## Crowding bias in contact chains

A contact chain consists of $M$ identical semiconductor islands joined in series by metal bridges. Each island carries two contacts of length $L$ along the current and width $W$ across it, separated by a bare gap of length $d$. The chain resistance yields the resistance $R_c$ of one contact. The contact resistivity $\rho_c$ follows from $R_c$ through the distribution of current beneath the contact. Assuming a uniform distribution gives the estimate $R_cA$, with $A=LW$, and this section derives its bias and the correction that removes it.

### Premises and conventions

1. The conducting layer of each island is thin enough to be described by a sheet resistance $R_s$, the same in the gap and beneath the contacts. Its potential varies along the current direction alone.
2. The contacts span the full width $W$ of the island, so no current flows around their sides. No current leaves the layer through its lower face.
3. The interface is ohmic: the current density through it is the local voltage across it divided by $\rho_c$, for both current directions.
4. The metal above each contact is an equipotential. The resistance of the bridges and leads, summed over the chain, is $R_M$.
5. All contacts are identical, and the current is steady.

The contact resistance $R_c$ is defined as the voltage between the layer at the contact edge facing the gap and the metal, divided by the current through the contact. With this definition the semiconductor link extends from edge to edge of the gap and has the resistance $R_\text{link}=R_sd/W$.

### From the chain to one contact

The same current passes through every element. Each island contributes one link and two contacts. At one contact the current enters the metal, and at the other it leaves the metal. Reversing all currents and voltages leaves the linear equations unchanged, so both contacts have the same $R_c$. Adding the voltages along the chain gives

$$R_\text{tot}=R_M+M\left(R_\text{link}+2R_c\right),$$

and therefore

$$R_c=\frac{R_\text{tot}-R_M-MR_sd/W}{2M}. \tag{1}$$

The subtraction removes the bridges and the gaps. It leaves the lateral voltage drop in the layer beneath the contacts, which is part of $R_c$ by definition.

### Current beneath a contact

Take a contact at which current passes from the semiconductor into the metal. Let $x=0$ be the edge facing the gap and $x=L$ the far edge. Let $I(x)$ be the lateral current in the layer, positive towards increasing $x$, and let $V(x)$ be the potential of the layer minus that of the metal.

In a slice of length $dx$, the current $W\,dx\,V/\rho_c$ leaves the layer through the interface. Charge conservation and Ohm's law in the layer then give

$$\frac{dI}{dx}=-\frac{W}{\rho_c}V,\qquad \frac{dV}{dx}=-\frac{R_s}{W}I. \tag{2}$$

Differentiating the first equation and inserting the second yields

$$\frac{d^2I}{dx^2}=\frac{I}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}}. \tag{3}$$

The length $L_T$ is the transfer length. The general solution is a combination of $\sinh[(L-x)/L_T]$ and $\cosh[(L-x)/L_T]$. The layer carries no current past the far edge, so $I(L)=0$, which removes the hyperbolic cosine. The condition $I(0)=I_0$ fixes the remaining amplitude. With $u=L/L_T$,

$$I(x)=I_0\frac{\sinh[(L-x)/L_T]}{\sinh u}. \tag{4}$$

The first equation of (2) supplies the voltage,

$$V(x)=-\frac{\rho_c}{W}\frac{dI}{dx}=\frac{\rho_cI_0}{WL_T}\,\frac{\cosh[(L-x)/L_T]}{\sinh u}. \tag{5}$$

Evaluating (5) at $x=0$ and dividing by $I_0$ gives

$$R_c=\frac{\rho_c}{WL_T}\coth u. \tag{6}$$

### The bias factor

If the current density through the interface were uniform and the lateral voltage drop were absent, the contact resistance would be $\rho_c/A$. Inverting that relation defines the uniform-current estimate $\rho_\text{app}=R_cA$. Multiplying (6) by $A=LW$ gives

$$\boxed{\;\frac{\rho_\text{app}}{\rho_c}=B(u)=u\coth u,\qquad u=\frac{L}{L_T}\;} \tag{7}$$

This factor also measures the crowding itself. The interface current density is $J(x)=V(x)/\rho_c$. By (5) it decreases with $x$, so its maximum lies at $x=0$, where $J(0)=R_cI_0/\rho_c$. Its mean over the contact is $I_0/A$. The ratio of maximum to mean is therefore $R_cA/\rho_c=B(u)$. The uniform-current estimate is too high by the same factor by which the current density at the front edge exceeds its mean.

**Short contacts.** The power series of the hyperbolic functions give

$$B(u)=\frac{1+u^2/2+u^4/24+\dots}{1+u^2/6+u^4/120+\dots}
=1+\frac{u^2}{3}-\frac{u^4}{45}+O(u^6). \tag{8}$$

The leading relative excess of the estimate is thus $u^2/3$. Since $u^2=R_sL^2/\rho_c$, the corresponding excess in resistance is

$$\frac{\rho_c}{A}\,\frac{u^2}{3}=\frac{R_sL}{3W},$$

one third of the end-to-end resistance of the layer strip beneath the contact.

**Long contacts.** Writing the hyperbolic cotangent with exponentials gives

$$B(u)=u\left(1+\frac{2}{e^{2u}-1}\right). \tag{9}$$

The bracket tends to 1 as $u\to\infty$, so the estimate becomes too high by the factor $L/L_T$. In the same limit (6) becomes $R_c=\rho_c/(WL_T)$, which does not depend on $L$. Additional contact length then increases $A$ without lowering $R_c$, and $R_cA$ grows in proportion to $L$.

### Bounds for every contact length

The short-contact expression is also an upper bound on $B$. To show this, consider any smooth lateral current $i(x)$ with $i(0)=I_0$ and $i(L)=0$. Charge conservation assigns it the interface current density $-i'/W$, and its dissipated power is

$$P[i]=\int_0^L\left(\frac{R_s}{W}i^2+\frac{\rho_c}{W}i'^2\right)dx. \tag{10}$$

For the actual current $I$, equations (2) turn the integrand into $-d(VI)/dx$. Since $I(L)=0$, the integral equals $V(0)I_0$, so $P[I]=R_cI_0^2$.

Now write $i=I+\delta$, where $\delta(0)=\delta(L)=0$. The part of $P[i]$ linear in $\delta$ is

$$\frac{2}{W}\int_0^L\left(R_sI\delta+\rho_cI'\delta'\right)dx
=\frac{2}{W}\Big[\rho_cI'\delta\Big]_0^L+\frac{2}{W}\int_0^L\left(R_sI-\rho_cI''\right)\delta\,dx=0.$$

The boundary term vanishes because $\delta$ does, and the last integral vanishes by (3). Hence $P[i]=P[I]+P[\delta]$, and $P[\delta]>0$ unless $\delta$ vanishes everywhere.

A uniform interface current density corresponds to $i=I_0(1-x/L)$. Inserting it in (10) gives

$$P[i]=I_0^2\left(\frac{R_sL}{3W}+\frac{\rho_c}{WL}\right)
=I_0^2\,\frac{\rho_c}{A}\left(1+\frac{u^2}{3}\right).$$

This trial current differs from (4) for $u>0$, so $B(u)<1+u^2/3$.

Two lower bounds follow from elementary inequalities. The derivative of $\tanh u$ is $1/\cosh^2u<1$ for $u>0$, so $\tanh u<u$ and $B(u)>1$. Also $\coth u>1$, so $B(u)>u$. Together,

$$\max(1,u)<B(u)<1+\frac{u^2}{3}\qquad(u>0). \tag{11}$$

The uniform-current estimate is therefore too high for every nonzero contact length. The bound $B>u$, written with (7) and $u=L\sqrt{R_s/\rho_c}$, also gives $\rho_c<(R_cW)^2/R_s$. The right-hand side is the estimate obtained by treating the contact as infinitely long. By (6) it exceeds $\rho_c$ by the factor $\coth^2u$.

The bounds (11) enclose the bias factor $B(u)$, which is plotted with them against $u=L/L_T$. For short contacts $B$ follows the upper bound, and for long contacts it approaches the lower bound $u$.

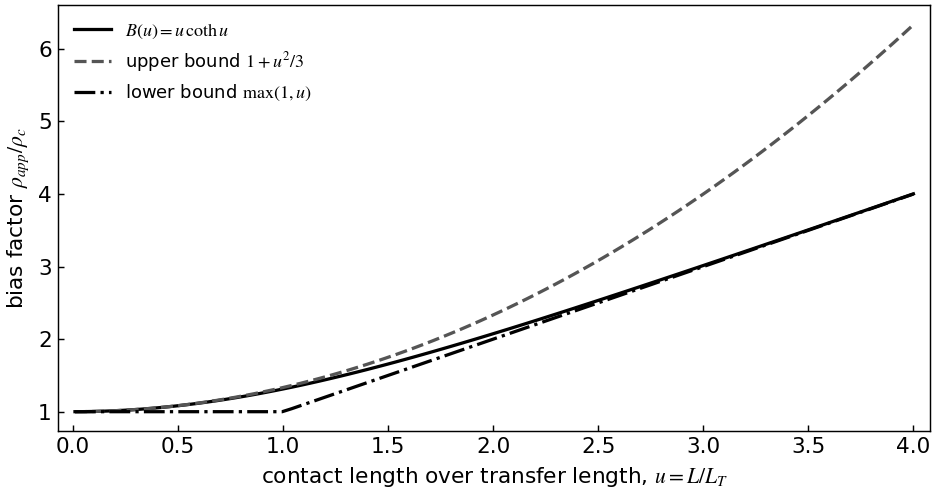

### Removing the bias

Equation (7) contains $\rho_c$ on both sides, because $u$ depends on it. Inserting $\rho_c=R_sL^2/u^2$ in (6) separates the measured quantities from the unknown:

$$q\equiv\frac{R_cW}{R_sL}=\frac{\coth u}{u}. \tag{12}$$

The logarithmic derivative of the right-hand side is

$$\frac{d}{d\ln u}\ln\frac{\coth u}{u}=-(1+p),\qquad p=\frac{2u}{\sinh 2u}. \tag{13}$$

It is negative, so the right-hand side of (12) decreases steadily. It runs from infinity at $u\to0$ to zero at $u\to\infty$. Every positive $q$ therefore determines one value of $u$, and the corrected result is

$$\rho_c=\frac{R_sL^2}{u^2}. \tag{14}$$

The correction changes how errors propagate. At fixed $L$ and $W$, differentials of (12) and (14) read

$$d\ln R_c=d\ln R_s-(1+p)\,d\ln u,\qquad d\ln\rho_c=d\ln R_s-2\,d\ln u.$$

Eliminating $d\ln u$ yields

$$d\ln\rho_c=\frac{2}{1+p}\,d\ln R_c-\frac{1-p}{1+p}\,d\ln R_s. \tag{15}$$

As $u\to0$, $p\to1$ and a relative error in $R_c$ passes to $\rho_c$ unchanged. As $u\to\infty$, $p\to0$ and it is doubled.

In a chain the two errors are linked, because $R_s$ also enters the subtraction in (1). At fixed $R_\text{tot}$ and $R_M$, equation (1) gives $d\ln R_c=-\kappa\,d\ln R_s$ with $\kappa=R_\text{link}/(2R_c)$. Insertion in (15) leads to

$$\frac{d\ln\rho_c}{d\ln R_s}=-\frac{2\kappa+1-p}{1+p}. \tag{16}$$

Both contributions have the same sign: an overestimated sheet resistance lowers the extracted contact resistivity.

### Illustration: a Ti/Al chain on 4H-SiC

Consider a model chain with Ti/Al contacts on conducting 4H-SiC islands that satisfies the premises above. It has $M=$ 100 islands, with $L=$ 5 µm, $W=$ 20 µm and $d=$ 5 µm. The assumed sheet resistance is $R_s=$ 10000 Ω per square, the assumed total metal resistance is $R_M=$ 100 Ω, and the assumed chain reading is $R_\text{tot}=$ 392000 Ω. The results below belong to this model.

Each link has the resistance $R_\text{link}=$ 2500 Ω. Equation (1) then gives $R_c=$ 709.5 Ω per contact, and the uniform-current estimate is

$\rho_\text{app}=R_cA=$ 7.09 × 10⁻⁴ Ω cm².

For the correction, (12) has $q=$ 0.2838, and its root is $u=$ 3.530. The transfer length is $L_T=L/u=$ 1.42 µm, and (14) gives

$\rho_c=$ 2.01 × 10⁻⁴ Ω cm².

The uniform-current estimate is too high by the factor $B(u)=$ 3.536. The long-contact factor $L/L_T$ is 3.530, so it accounts for the bias to within 0.17 percent.

A second model chain has the same $\rho_c$ and $R_s$ but contacts of length 0.5 µm. Its ratio of contact length to transfer length is 0.353. Equation (7) predicts a relative excess of 4.12 percent in the uniform-current estimate, and the short-contact term $u^2/3$ gives 4.15 percent.

For the first chain, $\kappa=$ 1.76, and (16) shows that an overestimate of $R_s$ by 1 percent lowers the extracted $\rho_c$ by 4.46 percent to first order. The corrected contact resistivity of this chain therefore requires a sheet resistance known more accurately, in relative terms, than the value sought for $\rho_c$.